# Tile averaging widens the kernel and lowers the fitted planarisation length

A short-range erosion model takes as input an effective pattern density, the layout density weighted by a kernel. Let the layout be cut into square tiles of side $a$, and let the effective density be read at a tile centre. Two widths then have to be kept apart:

- $s$ is the width entered in the tile weights. It is the fitted planarisation length.
- $s_0$ is the width of the true kernel, which acts on the layout without tiles.

Both are standard deviations along one axis. All kernels are normalised and symmetric.

## What the tiles do to the kernel

Take the weights as products $w_i w_j$ of one factor per axis. The factor for $y$ sums to one, so the variance along $x$ follows from a one-dimensional problem. With tile centres at $ja$ and tile averages $\bar\rho_j$,

$$\rho_{\rm eff}=\sum_j w_j\bar\rho_j=\int k(x)\,\rho(x)\,dx,\qquad k(x)=\frac{w_j}{a}\ \text{ for } |x-ja|<\frac a2 .$$

The implemented kernel $k$ is a staircase. One tile contributes

$$\frac1a\int_{ja-a/2}^{ja+a/2}x^2\,dx=j^2a^2+\frac{a^2}{12}.$$

Summing with the weights gives

$$\mathrm{Var}(k)=\sum_j w_j\,j^2a^2+\frac{a^2}{12}.$$

The first term is the variance of the weights. The second is the variance of a uniform distribution across one tile.

## The smallest model: three tiles

A single tile has weight one and no adjustable width. Three tiles with weights $p,\ 1-2p,\ p$ form the smallest symmetric set about a tile centre whose width can be adjusted. The variance of the weights is $s^2=2pa^2$, so

$$\mathrm{Var}(k)=2pa^2+\frac{a^2}{12}=s^2+\frac{a^2}{12}.$$

A second-moment fit sets this equal to $s_0^2$:

$$s=\sqrt{s_0^2-\frac{a^2}{12}},\qquad p=\frac12\left(\frac{s_0^2}{a^2}-\frac1{12}\right).$$

The condition $0\le p\le\frac12$ requires $a^2/12\le s_0^2\le 13a^2/12$.

For $a=$ 20 µm and an assumed true width $s_0=$ 16 µm, the fit gives $p=$ 0.278 and $s=$ 14.92 µm. The fitted length lies 6.7 % below the true width.

## A check on a layout

Let the density vary along $x$ as $\rho=\rho_c+\kappa x^2$ across the three tiles, with $\rho_c=$ 0.3 at the centre and 0.75 at $|x|=3a/2$. The tile averages are

- centre tile: $\rho_c+\kappa a^2/12=$ 0.3167
- each outer tile: $\rho_c+\kappa(a^2+a^2/12)=$ 0.5167

With the fitted $p$, the weighted sum is $\rho_{\rm eff}=$ 0.4280. This equals $\rho_c+\kappa s_0^2$, the value from any symmetric normalised kernel of variance $s_0^2$ confined to the same three tiles. Entering $s=s_0$ instead gives 0.4447. The excess is $\kappa a^2/12$, because the tile variance has been counted on top of the full true variance.

## Comparison with Gaussian weights

Now let $w_j\propto e^{-j^2/(2u^2)}$ over all tiles, with $u=s/a$ and the weights divided by their sum. The Poisson summation formula gives

$$S(u)=\sum_j e^{-j^2/(2u^2)}=\sqrt{2\pi}\,u\,\Theta(u),\qquad \Theta(u)=1+2\sum_{m\ge1}e^{-2\pi^2m^2u^2}.$$

Differentiating a term of $S$ with respect to $u$ multiplies it by $j^2/u^3$. The variance of the weights is therefore $a^2u^3S'/S$, and

$$\mathrm{Var}(k)=s^2+\frac{a^2}{12}-a^2\varepsilon(u),\qquad \varepsilon(u)=\frac{8\pi^2u^4}{\Theta(u)}\sum_{m\ge1}m^2e^{-2\pi^2m^2u^2}.$$

Every term of $\varepsilon$ carries at least the factor $e^{-2\pi^2u^2}$, so the sampling term is exponentially small for large $u$. The three-tile model has no such term, because its $s$ is defined by the variance of the weights themselves.

The sampling term separates the two models when $s$ is small against the tile side. The implemented width $\sqrt{\mathrm{Var}(k)}$ is plotted against the entered $s$ for $a=$ 20 µm, with the true width $s_0=$ 16 µm and the closed-form fit marked. The Gaussian curve lies below the three-tile curve at small $s$ and merges with it before both reach $s_0$, close to the fitted $s=$ 14.92 µm.

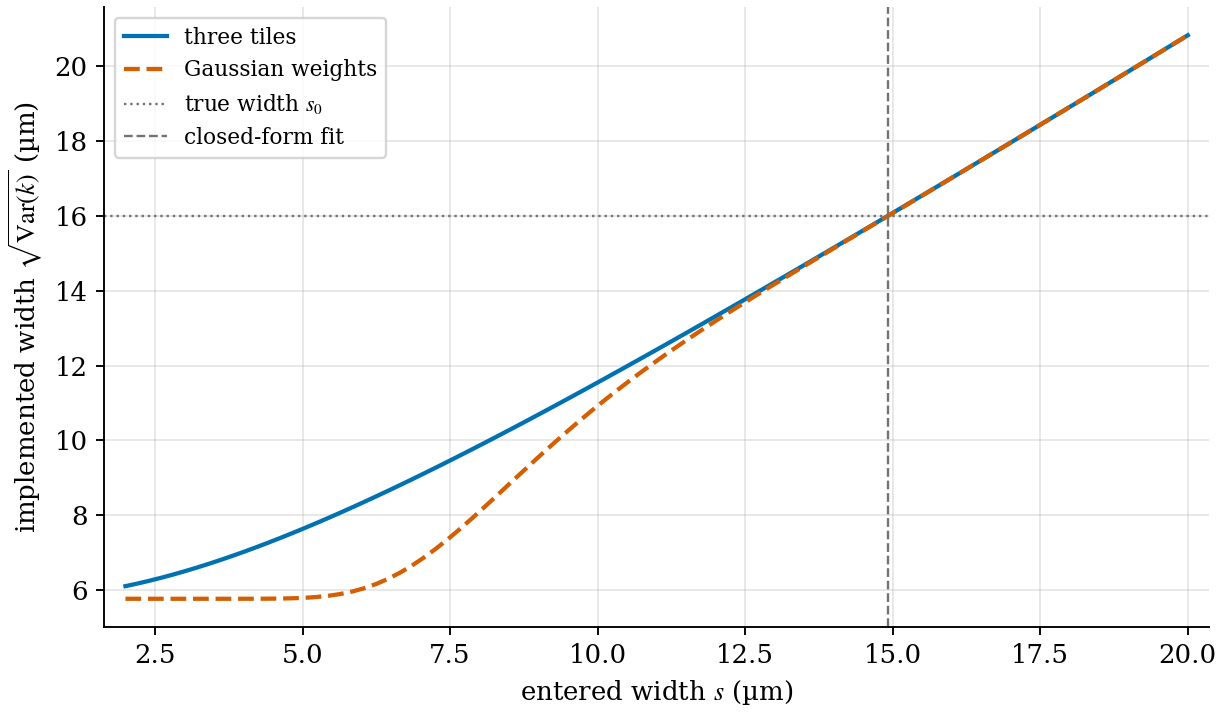

The table compares the implemented widths $\sqrt{\mathrm{Var}(k)}$. The Gaussian sums run over $|j|\le12$.

| Entered $s$ (µm) | Three tiles (µm) | Gaussian weights (µm) |
|---|---|---|
| 16.000 | 17.010 | 17.009 |
| 14.922 | 16.000 | 15.995 |

Solving the Gaussian second-moment condition numerically, with the sampling term included, gives $s=$ 14.928 µm. The closed form $\sqrt{s_0^2-a^2/12}$ gives 14.922 µm. The relative difference is 0.037 %.

## Changing the tile size

The true width $s_0$ stays fixed when the tile side changes from $a$ to $b$. Eliminating it from the two fits, with the sampling terms dropped, gives

$$s_b=\sqrt{s_a^2+\frac{a^2-b^2}{12}}.$$

For $b=$ 10 µm the entered length becomes 15.74 µm. Smaller tiles thus need a larger entered length to represent the same true kernel.